Hahn echo in a constant gradient: γ/2π in place of γ

The attempt in section 2 is wrong. It uses the gyromagnetic ratio in Hz/T where rad/(s T) is needed. Section 5 gives the correct result.

1. Premises

Spins with gyromagnetic ratio γ > 0 sit in the field B_z = B₀ + Gz, with G constant. Transverse components of the static field are dropped. Write Γ = γ/2π. The Larmor frequency is ΓB_z in Hz, and the angular frequency is γB_z in rad/s.

The transverse magnetization is m = M_x + iM_y, in the frame that rotates with the precession at z = 0.

Diffusion is free: unbounded medium, no flow, constant coefficient D. Transverse relaxation is exponential, with one time T₂ that does not depend on G.

Pulses are instantaneous and uniform. A π/2 pulse at t = 0 leaves a uniform, real m = m₀. A π pulse about x at t = τ reverses M_y, so m becomes its complex conjugate m*. The echo time is TE = 2τ.

The attenuation E is the echo amplitude with the gradient divided by that without it, at the same TE.

For ¹⁹F in SF₆ gas at 1 bar, take a model gas with the assumed round parameters Γ = 40 MHz/T, D = 3 mm²/s and T₂ = 2 ms. All numerical results below belong to this model. The conditions are G = 0.25 T/m and TE = 1 ms.

2. The wrong attempt

"The resonance offset at height z is ΓGz. Precession, relaxation and diffusion therefore give

∂m/∂t = −iΓGz m − m/T₂ + D ∂²m/∂z².   (W1, wrong)

Try m = m₀ A_w(t) exp(−t/T₂) exp(−i q_w(t) z). Matching powers of z gives dq_w/dt = ΓG and d(ln A_w)/dt = −D q_w². The π pulse reverses q_w, so

q_w = ΓGt before the pulse, q_w = ΓG(t − 2τ) after it.   (W2, wrong)

Each of the two intervals adds Γ²G²τ³/3 to the integral of q_w². Hence

E_w = exp(−x_w), with x_w = Γ²G²D TE³/12.   (W3, wrong)

The numbers give x_w = 0.0250 and E_w = 0.975. Diffusion removes 2.5 % of the echo. The relaxation exponent is TE/T₂ = 0.500, so relaxation is the larger loss."

Both the number and the conclusion are wrong.

3. The symptom

A dimension check does not expose the fault. Radians and turns are both dimensionless, so γ and Γ share the dimension 1/(s T), and x_w is a pure number.

Test the phase instead, in a case that needs no diffusion theory. Set D = 0 and take a uniform slab of thickness L = 1 mm, centred on z = 0, with no π pulse. Its Larmor frequencies fill a band of width ΓGL = 10 kHz. The signal first vanishes when the two faces differ by one full turn, because the spins then cover the circle evenly. This happens at

t₀ = 1/(ΓGL) = 100 μs.

For a profile exp(−iqz), the average over the slab is sin(qL/2)/(qL/2), with its first zero at qL = 2π. With q_w from (W2), that zero falls at

t = 2π/(ΓGL) = 628 μs.

The attempt puts the zero too late by a factor 2π. At t₀ it has the faces 1 rad apart, where the definition of Γ demands one turn. It contradicts its own input.

The fault also shows when an echo is converted to D. Take a made-up reading E = 0.37 for the model gas. Solving (W3) for D gives 119 mm²/s, which is 39.8 times the D of that gas.

4. The faulty line

The fault is the precession term of (W1). The product ΓGzt counts turns, but the φ in exp(−iφ) is an angle in radians. The term must read −i2πΓGz m = −iγGz m.

Lines (W2) and (W3) follow correctly from (W1) and inherit the fault. Inserting the value in Hz/T for γ in the correct final formula produces the same (W3).

5. The mended derivation

The torque equation dM/dt = γ M × B, with B along z, gives dM_x/dt = γB_z M_y and dM_y/dt = −γB_z M_x. Thus dm/dt = −iγB_z m in the laboratory. The rotating frame removes B₀. Adding relaxation and Fick diffusion gives the Bloch-Torrey equation

∂m/∂t = −iγGz m − m/T₂ + D ∂²m/∂z².   (1)

Use the ansatz

m = m₀ A(t) exp(−t/T₂) exp(−i q(t) z),   (2)

with A and q real, A(0) = 1 and q(0) = 0. This is a helix of wavenumber q, in rad/m. Insert (2) into (1) and divide by m. The T₂ terms cancel, leaving

d(ln A)/dt − iz dq/dt = −iγGz − Dq².

This must hold at every z, so

dq/dt = γG,   ln A(t) = −D ∫₀ᵗ q(t′)² dt′.   (3)

Free induction decay (FID). Here q = γGt, and

A(t) = exp(−γ²G²Dt³/3).   (4)

This factor damps the local amplitude. The dephasing across the sample is carried separately by exp(−iqz).

Hahn echo. Conjugating (2) at t = τ keeps A and turns q = γGτ into −γGτ. For t > τ, (3) then gives

q = γG(t − 2τ),

ln A = −γ²G²D [2τ³ + (t − 2τ)³]/3.   (5)

At t = 2τ the wavenumber is zero and m is uniform: this is the echo. The factor exp(−TE/T₂) cancels in the ratio E, so E = A(2τ):

E = exp(−x), with x = (2/3)γ²G²Dτ³ = γ²G²D TE³/12.   (6)

In terms of the value in Hz/T,

x = (π²/3) Γ²G²D TE³.   (7)

Check by random walks. A spin with path z(t) has at the echo the phase

φ = γG [∫ z dt from 0 to τ − ∫ z dt from τ to 2τ].

The starting position cancels. The displacements are Gaussian, with zero mean and covariance 2D min(t, t′). The double integral of min(t, t′) is τ³/3 with both times in the first interval, 4τ³/3 with both in the second, and τ³/2 for each of the two mixed cases. Therefore

⟨φ²⟩ = 2Dγ²G² (1/3 + 4/3 − 1) τ³ = (4/3)γ²G²Dτ³.

For a Gaussian phase of zero mean, ⟨exp(iφ)⟩ = exp(−⟨φ²⟩/2), which is (6) again.

6. Size of the error

Comparing (6) with (W3),

x/x_w = 4π² = 39.5,   E = (E_w)^(4π²).

The factor does not depend on G, D or TE. Both exponents scale as G²TE³, so both formulas give a straight line for ln E against G² or TE³. For the same D, the slopes differ by the factor 4π².

In the model gas γ = 2.51 × 10⁸ rad/(s T). The correct exponent is x = 0.987, and E = 0.373 against the wrong 0.975. Diffusion removes 62.7 % of the echo, and the attempt overstates the echo by a factor 2.62. Since x exceeds TE/T₂ = 0.500, diffusion is the larger loss: the attempt reversed the ranking.

The root-mean-square phase at the echo is 1.40 rad, or 0.224 turn. The attempt in effect read the second number as radians.

The ratio of the echoes, E_w/E = exp[(4π² − 1)x_w], grows with the gradient. At TE = 1 ms:

G = 0.1 T/m: E = 0.854, wrong E_w = 0.996, ratio 1.17
G = 0.25 T/m: E = 0.373, wrong E_w = 0.975, ratio 2.62
G = 0.5 T/m: E = 0.0193, wrong E_w = 0.905, ratio 46.9

Extracting D. From (6), D = −12 ln E/(γ²G²TE³). The made-up reading of section 3 gives 3.02 mm²/s, within 1 % of the model's D. The slip makes the result 4π² times too large.

Choosing the gradient. The condition E = 1/e requires G = √[12/(γ²D TE³)] = 0.252 T/m. The slip calls for 2π times as much, 1.58 T/m. At that gradient the echo falls to E = exp(−4π²) = 7.2 × 10⁻¹⁸ instead of 1/e.

The correct E of (6) is compared with the wrong E_w of (W3) as G varies, for the model gas with D = 3 mm²/s at TE = 1 ms. On the logarithmic axis the wrong curve is the correct one shifted to gradients 2π times larger, so the crossing of 1/e moves from 0.252 to 1.58 T/m. The true echo has all but vanished while the attempt still predicts most of the signal.

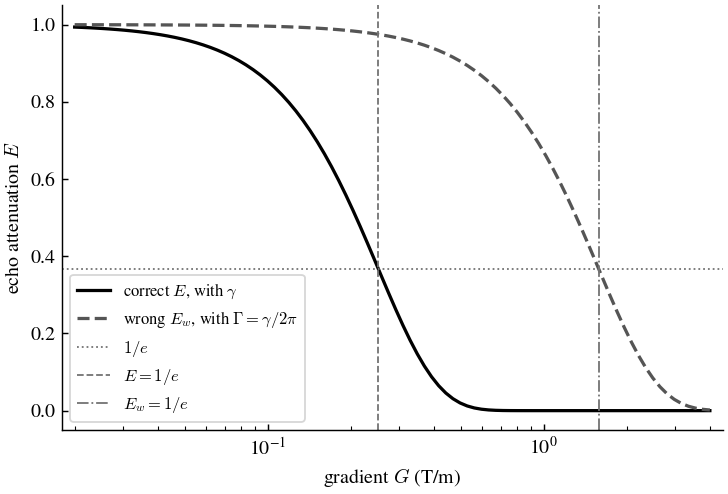

